\section*{Selectivity ceiling of an inhibitor-controlled abrasive-free slurry}

An abrasive-free slurry, as modelled on this page, removes copper by dissolving it. An inhibitor adsorbs on the copper and blocks the dissolution, and the pad wipes inhibitor off the areas it touches. The seven problems below derive how much faster a wiped area recedes than an unwiped one, find the upper limits of that ratio, and apply them to a soft pad that wipes weakly.

\subsection*{Model and conventions}

The results hold under the following premises.

\begin{itemize}
\item[P1.] The copper surface consists of equivalent, independent sites. Each site is either free or covered by one inhibitor molecule. The covered fraction is $\theta$ and the free fraction is $f=1-\theta$. These are also the probabilities of finding a given site covered or free.
\item[P2.] A free site becomes covered with frequency $k_a c$, where $k_a$ is the adsorption coefficient and $c$ is the inhibitor concentration at the surface. A covered site loses its inhibitor by desorption with frequency $k_d>0$. The values of $k_a$, $k_d$ and $c$ are constant in time and are the same on wiped and unwiped areas.
\item[P3.] Copper dissolves on free sites and does not dissolve on covered sites. The surface recedes at the rate $R=R_0 f$, where $R_0$ is the rate of an inhibitor-free surface and depends neither on $c$ nor on wiping. Dissolution leaves a free site free.
\item[P4.] The pad removes inhibitor and removes no copper. A wipe is instantaneous and leaves the site free, whatever its state was before. The wipes at a site form a Poisson process of frequency $m$, independent of the state of the site.
\end{itemize}

A frequency here is a probability per unit time for one site, with no factor $2\pi$. The subscript $s$ marks the static, unwiped surface and the subscript $p$ marks the polished, wiped surface. The \emph{selectivity} is the ratio of the stationary polish rate to the static etch rate, $S=R_p/R_s$, so it compares two areas of copper in the same slurry. We use the abbreviations
\begin{equation}
\lambda=k_a c+k_d,\qquad K=\frac{k_a c}{k_d},\qquad \mu=\frac{m}{k_d}.
\label{eq:defs}
\end{equation}
The pure number $K$ measures the strength of inhibition and the pure number $\mu$ measures the strength of wiping. Both are positive unless a limit is stated.

\subsection*{Problem 1. The static etch rate}

Find the coverage of an unwiped surface as a function of time, starting from any value $\theta(0)$. From it obtain the static etch rate.

\paragraph{Solution.}
By P2, adsorption acts on the fraction $1-\theta$ of the sites and desorption acts on the fraction $\theta$:
\begin{equation}
\frac{d\theta}{dt}=k_a c\,(1-\theta)-k_d\theta=k_a c-\lambda\theta .
\label{eq:static-ode}
\end{equation}
The right-hand side vanishes at $\theta_s=k_a c/\lambda$. The difference $\theta-\theta_s$ obeys $d(\theta-\theta_s)/dt=-\lambda(\theta-\theta_s)$, so that
\begin{equation}
\theta(t)=\theta_s+\left[\theta(0)-\theta_s\right]e^{-\lambda t},
\qquad \theta_s=\frac{K}{1+K}.
\label{eq:relax}
\end{equation}
Every initial coverage therefore relaxes, with time constant $1/\lambda$, to the Langmuir isotherm $\theta_s$. The stationary free fraction and, by P3, the static etch rate are
\begin{equation}
f_s=\frac{k_d}{k_a c+k_d}=\frac{1}{1+K},
\qquad R_s=\frac{R_0}{1+K}.
\label{eq:Rs}
\end{equation}
The inhibitor lowers the etch rate by the factor $1+K$. The rate stays above zero at any finite concentration, because desorption keeps opening sites.

\subsection*{Problem 2. The polish rate}

(a) Show that wiping adds $m$ to the desorption frequency, and find the stationary polish rate. (b) Obtain the same rate by following one site from its most recent wipe. (c) Wiping starts at $t=0$ on a surface with coverage $\theta_s$. By how much does the removed depth fall short of $R_p t$?

\paragraph{Solution.}
(a) In a short time $dt$ a covered site desorbs its inhibitor with probability $k_d\,dt$ and is wiped with probability $m\,dt$. The two events are independent, and the probability that both occur is of second order in $dt$. To first order the site is thus freed with probability $(k_d+m)\,dt$. A wipe on a free site changes nothing. The balance becomes
\begin{equation}
\frac{d\theta}{dt}=k_a c\,(1-\theta)-(k_d+m)\,\theta .
\label{eq:wiped-ode}
\end{equation}
This is Eq.~\eqref{eq:static-ode} with $k_d$ replaced by $k_d+m$. The same replacement in Eq.~\eqref{eq:Rs} gives
\begin{equation}
f_p=\frac{k_d+m}{k_a c+k_d+m}=\frac{1+\mu}{1+K+\mu},
\qquad R_p=R_0 f_p ,
\label{eq:Rp}
\end{equation}
and the relaxation time shortens to $\tau=1/(\lambda+m)$.

(b) Directly after a wipe the site is free, and until the next wipe it follows Eq.~\eqref{eq:relax} with $\theta(0)=0$. At a time $u$ after its most recent wipe it is free with probability
\begin{equation}
f(u)=f_s+\theta_s\,e^{-\lambda u}.
\label{eq:age}
\end{equation}
For a stationary Poisson process the probability of no wipe during the preceding time $u$ is $e^{-mu}$, so $u$ has the probability density $m\,e^{-mu}$. Averaging over it,
\begin{equation}
\int_0^\infty m\,e^{-mu}f(u)\,du
=\frac{k_d}{\lambda}+\frac{k_a c}{\lambda}\,\frac{m}{\lambda+m}
=\frac{k_d+m}{\lambda+m}.
\label{eq:age-average}
\end{equation}
The last step uses $k_d(\lambda+m)+k_a c\,m=\lambda(k_d+m)$. The result is $f_p$ of Eq.~\eqref{eq:Rp}.

(c) By Eq.~\eqref{eq:wiped-ode} the free fraction rises as $f(t)=f_p-(f_p-f_s)e^{-t/\tau}$. Integrating $R_0 f(t)$ gives the removed depth
\begin{equation}
z(t)=R_p t-(R_p-R_s)\,\tau\left(1-e^{-t/\tau}\right).
\label{eq:depth}
\end{equation}
The shortfall is less than $(R_p-R_s)\tau$ at every time and approaches that value for $t\gg\tau$.

\subsection*{Problem 3. The selectivity and its ceiling}

(a) Find $S$. (b) Show that it rises with the wiping frequency and does not exceed $1+k_a c/k_d$. (c) Find the wiping frequency at which $S$ reaches a chosen share $\eta$ of this ceiling.

\paragraph{Solution.}
(a) Divide Eq.~\eqref{eq:Rp} by Eq.~\eqref{eq:Rs}. The bare rate $R_0$ cancels:
\begin{equation}
S=\frac{(k_d+m)(k_a c+k_d)}{k_d\,(k_a c+k_d+m)}
=\frac{(1+K)(1+\mu)}{1+K+\mu}.
\label{eq:S}
\end{equation}
A change of slurry that alters $R_0$ and leaves $K$ and $\mu$ fixed therefore scales both rates and leaves the selectivity as it was. Since $(1+K)(1+\mu)=1+K+\mu+K\mu$, an equivalent form is
\begin{equation}
S=1+\frac{K\mu}{1+K+\mu}.
\label{eq:S-excess}
\end{equation}
It shows that $S=1$ without inhibitor ($K=0$) or without wiping ($\mu=0$), and that $S>1$ when both are present.

(b) At fixed $K$, Eq.~\eqref{eq:S} gives
\begin{equation}
\frac{\partial S}{\partial\mu}=\frac{K(1+K)}{(1+K+\mu)^2}>0,
\qquad
1+K-S=\frac{K(1+K)}{1+K+\mu}>0 .
\label{eq:gap}
\end{equation}
The selectivity rises steadily with $\mu$, and its distance from $1+K$ tends to zero as $\mu\to\infty$. Hence
\begin{equation}
\boxed{\,S\le 1+\frac{k_a c}{k_d}\,}
\label{eq:ceiling}
\end{equation}
with strict inequality for $c>0$ and finite $m$. No smaller bound holds for all $m$.

The origin of the ceiling appears when Eq.~\eqref{eq:Rs} is used to write the selectivity as
\begin{equation}
S=\frac{f_p}{f_s}=(1+K)\,f_p .
\label{eq:share}
\end{equation}
The pad can at most free every site, which makes $f_p=1$ and $R_p=R_0$. The unwiped area meanwhile goes on etching at $R_0/(1+K)$. Wiping can thus recover no more than the factor by which the inhibitor lowered the rate.

(c) By Eq.~\eqref{eq:share} the share of the ceiling that is reached, $S/(1+K)$, equals the free fraction $f_p$. Setting $f_p=\eta$ in Eq.~\eqref{eq:Rp} gives $(1+\mu)(1-\eta)=\eta K$, or
\begin{equation}
\mu=\frac{\eta}{1-\eta}\,K-1,
\qquad \frac{1}{1+K}<\eta<1 .
\label{eq:eta}
\end{equation}
For $K>1$, half of the ceiling is reached when $k_d+m=k_a c$. To come close to the ceiling, the total frequency of freeing a site must be large compared with the frequency of covering it again.

\subsection*{Problem 4. A second ceiling, and the cost in rate}

(a) Hold the wiping frequency fixed and raise the inhibitor concentration. What limit does $S$ approach? (b) Under what conditions can a target selectivity $S_*>1$ be met, and what wiping does it require? (c) Eliminate the concentration to relate $S$ to the polish rate.

\paragraph{Solution.}
(a) Equation~\eqref{eq:S} is unchanged when $K$ and $\mu$ are exchanged. The exchange turns Eq.~\eqref{eq:gap} into
\begin{equation}
\frac{\partial S}{\partial K}=\frac{\mu(1+\mu)}{(1+K+\mu)^2}>0,
\qquad
1+\mu-S=\frac{\mu(1+\mu)}{1+K+\mu}>0 .
\label{eq:gap2}
\end{equation}
The selectivity rises with concentration and approaches $1+m/k_d$ from below. In this limit $f_s$ tends to $k_d/(k_a c)$ and $f_p$ to $(k_d+m)/(k_a c)$, so their ratio becomes the ratio of the frequencies at which sites are freed. We call $1+K$ the \emph{inhibitor ceiling} and $1+\mu$ the \emph{wiping ceiling}. Both apply at once:
\begin{equation}
1<S<1+\min(K,\mu).
\label{eq:both}
\end{equation}

(b) By Eq.~\eqref{eq:both}, a target $S_*$ requires both $K>S_*-1$ and $\mu>S_*-1$. An excess of one cannot make up for a failure of the other. Setting $S=S_*$ in Eq.~\eqref{eq:S} and collecting the terms in $\mu$ gives $\mu\,(1+K-S_*)=(S_*-1)(1+K)$. For $K>S_*-1$ the required wiping is therefore
\begin{equation}
\mu_*=\frac{(S_*-1)(1+K)}{1+K-S_*}.
\label{eq:target}
\end{equation}
Because $S$ rises with $\mu$, every $\mu\ge\mu_*$ meets the target. The requirement diverges as the target approaches the inhibitor ceiling.

(c) Equation~\eqref{eq:Rp} gives $1-f_p=K/(1+K+\mu)$. Inserting this in Eq.~\eqref{eq:S-excess},
\begin{equation}
S=1+\mu\left(1-\frac{R_p}{R_0}\right).
\label{eq:tradeoff}
\end{equation}
At fixed wiping, a change of concentration moves the process along a straight line in the plane of $R_p$ and $S$. The line runs from $R_p=R_0$, $S=1$ without inhibitor to $R_p\to0$, $S\to1+\mu$ at high concentration. Selectivity gained by adding inhibitor is paid for in polish rate.

\subsection*{Problem 5. Does the timing of the wipes matter?}

Drop the Poisson statistics from P4 and keep the other premises. Let a site be wiped in a long sequence of intervals $T>0$, independent of the state of the site, with any distribution of mean $\langle T\rangle=1/m$. Define the selectivity from the time-averaged polish rate. Show that both ceilings survive, and find the timing that gives the highest selectivity.

\paragraph{Solution.}
Each interval begins with a free site, so Eq.~\eqref{eq:age} holds within it. The expected time that the site spends free during an interval of length $T$ is
\begin{equation}
\int_0^T f(u)\,du=f_s T+\frac{\theta_s}{\lambda}\left(1-e^{-\lambda T}\right).
\label{eq:interval}
\end{equation}
The time-averaged free fraction is the mean of this quantity divided by $\langle T\rangle$. Dividing also by $f_s$, and using $\theta_s/f_s=K$ and $m/\lambda=\mu/(1+K)$, gives the selectivity for general timing:
\begin{equation}
S_T=1+\frac{K\mu}{1+K}\left\langle 1-e^{-\lambda T}\right\rangle .
\label{eq:ST}
\end{equation}
A Poisson process has exponentially distributed intervals. For these the average equals $\lambda/(\lambda+m)=(1+K)/(1+K+\mu)$, and Eq.~\eqref{eq:S-excess} is recovered.

For $x>0$ the function $1-e^{-x}$ is smaller than $x$ and smaller than 1. The first inequality bounds the average by $\lambda/m=(1+K)/\mu$ and yields $S_T<1+K$. The second yields $S_T<1+K\mu/(1+K)<1+\mu$. Both ceilings thus hold for every distribution of intervals.

The function $1-e^{-\lambda T}$ is concave in $T$. By Jensen's inequality its average does not exceed its value at the mean interval, and it takes that value when all intervals are equal. At a given mean frequency the highest selectivity therefore belongs to periodic wiping:
\begin{equation}
S_{\mathrm{per}}=1+\frac{K\mu}{1+K}\left(1-e^{-(1+K)/\mu}\right).
\label{eq:Sper}
\end{equation}

\subsection*{Problem 6. From selectivity to dishing}

A wide trench of depth $h_0$ is cut into a dielectric. A copper film of thickness $d>h_0$ covers both the trench bottom and the surrounding field, so the copper surface starts with a step $h_0$. Take all recession to be vertical and to proceed at the stationary rates. While a step remains, the pad wipes the field and does not touch the recessed copper. Polishing stops when the field is clear of copper.

(a) Find the step left at that moment, and the least film thickness for which the step closes. (b) How does the answer change if the pad also wipes the recessed copper, with a frequency between 0 and $m$?

\paragraph{Solution.}
(a) Measure heights from the top of the dielectric. The copper surface lies at $d-R_p t$ on the field and at $d-h_0-R_s t$ in the trench. The step is their difference,
\begin{equation}
h(t)=h_0-(R_p-R_s)\,t .
\label{eq:step}
\end{equation}
The field clears at $t_c=d/R_p$. If the step has not closed by then, the copper in the trench ends below the top of the dielectric by the dishing depth
\begin{equation}
h_c=h_0-d\left(1-\frac{1}{S}\right).
\label{eq:dishing}
\end{equation}
The step closes at or before clearing when the right-hand side is zero or negative. This condition can be written for the selectivity or for the film thickness:
\begin{equation}
S\ge\frac{d}{d-h_0},
\qquad\text{or}\qquad
d\ge d_{\min}=h_0\,\frac{S}{S-1}.
\label{eq:closing}
\end{equation}
For Poisson wiping, the quotient of Eq.~\eqref{eq:S} and $S-1$ from Eq.~\eqref{eq:S-excess} is $(1+K)(1+\mu)/(K\mu)$. Hence
\begin{equation}
d_{\min}=h_0\left(1+\frac{1}{K}\right)\left(1+\frac{1}{\mu}\right).
\label{eq:dmin}
\end{equation}
Finite inhibition and finite wiping each contribute their own factor to the copper that must be deposited.

(b) By Eqs.~\eqref{eq:gap} and \eqref{eq:share} the stationary free fraction rises with the wiping frequency. Wiped copper in the trench therefore recedes at least as fast as $R_s$, while the field clears at the same time $t_c$ as before. Equations~\eqref{eq:dishing} and \eqref{eq:dmin} then give lower bounds on the dishing and on the required thickness.

\subsection*{Problem 7. Weak wiping by a soft pad}

Represent a soft pad by the condition $m=k_d$: an adsorbed molecule is as likely to be wiped off as to desorb.

(a) Find the selectivity, the polish rate and the least film thickness as functions of $K$.

(b) Take a model slurry with the assumed parameters $k_d=$ 1 s$^{-1}$, $k_a=$ 2 m$^3$\,mol$^{-1}$\,s$^{-1}$ and $R_0=$ 20 nm/s. Evaluate the rates and the selectivity at concentrations of 0.5, 2, 5 and 50 mol/m$^3$.

(c) At 5 mol/m$^3$, polish a film of thickness $d=$ 300 nm over a trench of depth $h_0=$ 200 nm, under the premises of Problem 6. Find the dishing. Can more inhibitor or a different timing of the wipes remove it?

(d) What wiping frequency would close the step at this concentration?

\paragraph{Solution.}
(a) With $\mu=1$, Eqs.~\eqref{eq:S}, \eqref{eq:Rp} and \eqref{eq:dmin} become
\begin{equation}
S=\frac{2(1+K)}{2+K},\qquad
R_p=\frac{2R_0}{2+K},\qquad
d_{\min}=2h_0\left(1+\frac{1}{K}\right),
\label{eq:soft}
\end{equation}
and the line of Eq.~\eqref{eq:tradeoff} is
\begin{equation}
S=2-\frac{R_p}{R_0}.
\label{eq:soft-line}
\end{equation}
The selectivity stays below 2 at every concentration. For $K>1$ the wiping ceiling is the lower of the two, and the share of the inhibitor ceiling that is reached, $2/(2+K)$, falls toward zero as inhibitor is added. The film must be more than twice as thick as the trench is deep for the step to close.

(b) Equations~\eqref{eq:Rs} and \eqref{eq:soft} give the following values for the model slurry.

\begin{center}
\begin{tabular}{cccccc}
\hline
$c$ (mol/m$^3$) & $1+K$ & $R_s$ (nm/s) & $R_p$ (nm/s) & $S$ & $S/(1+K)$ \\
\hline
0.5 & 2 & 10 & 13.3 & 1.33 & 0.667 \\
2 & 5 & 4 & 6.67 & 1.67 & 0.333 \\
5 & 11 & 1.82 & 3.33 & 1.83 & 0.167 \\
50 & 101 & 0.198 & 0.392 & 1.98 & 0.0196 \\
\hline
\end{tabular}
\end{center}

Between the last two rows the inhibitor ceiling rises by a factor of 9.18. The selectivity gains 8.0\,\%, and the polish rate falls by a factor of 8.50.

(c) Here $K=$ 10 and $S=$ 1.83. The field clears after 90.0 s. The coverage relaxes with $\tau=$ 0.0833 s, and by Eq.~\eqref{eq:depth} a start from the static coverage would change the depth removed in a given time by less than 0.13 nm. With the stationary rates, Eq.~\eqref{eq:soft} asks for $d_{\min}=$ 440 nm, which is more than the film provides. Equation~\eqref{eq:dishing} gives a dishing of $h_c=$ 63.6 nm.

Periodic wiping, the best timing at this mean frequency, raises the selectivity to $S_{\mathrm{per}}=$ 1.91 by Eq.~\eqref{eq:Sper} and leaves 57.1 nm of dishing. By Problem 5 the selectivity is below 2 for every concentration and every timing, so Eq.~\eqref{eq:dishing} implies
\begin{equation}
h_c>h_0-\frac{d}{2}.
\label{eq:floor}
\end{equation}
For this film the bound is 50 nm. Neither more inhibitor nor a different timing removes the dishing, and by Problem 6(b) contact of the pad with the recessed copper cannot reduce it.

(d) Equation~\eqref{eq:closing} requires $S_*=d/(d-h_0)=$ 3. This lies below the inhibitor ceiling of 11, so the slurry can reach it. Equation~\eqref{eq:target} gives $\mu_*=$ 2.75, a wiping frequency of 2.75 s$^{-1}$. At that frequency the polish rate is 5.45 nm/s, the static etch rate is unchanged, and the step closes as the field clears. Reaching the share $\eta=$ 0.9 of the inhibitor ceiling would take $\mu=$ 89, by Eq.~\eqref{eq:eta}.

In this model slurry the inhibitor thus permits a selectivity of up to $1+k_a c/k_d=$ 11, and the soft pad with $m=k_d$ delivers 1.83. A selectivity of 2 or more requires a wiping frequency above the desorption frequency.

Poisson and periodic wiping are compared with the lower of the two ceilings in the plot of selectivity against $\mu$ at fixed $K=$ 10. Periodic wiping lies above Poisson wiping throughout, but both stay below the wiping ceiling $1+\mu$, which they follow at weak wiping, and level off toward the inhibitor ceiling of 11 for $\mu\gg K$. The soft pad at $\mu=1$ falls short of the $S_*=$ 3 needed to close the step with either timing, and the Poisson curve reaches that value at $\mu_*=$ 2.75.

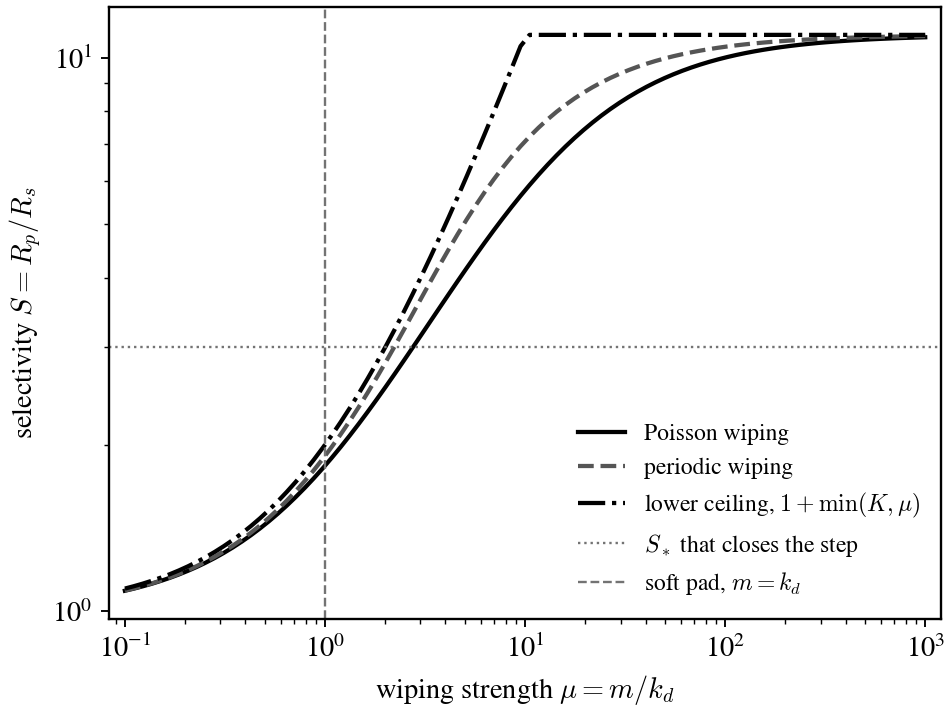

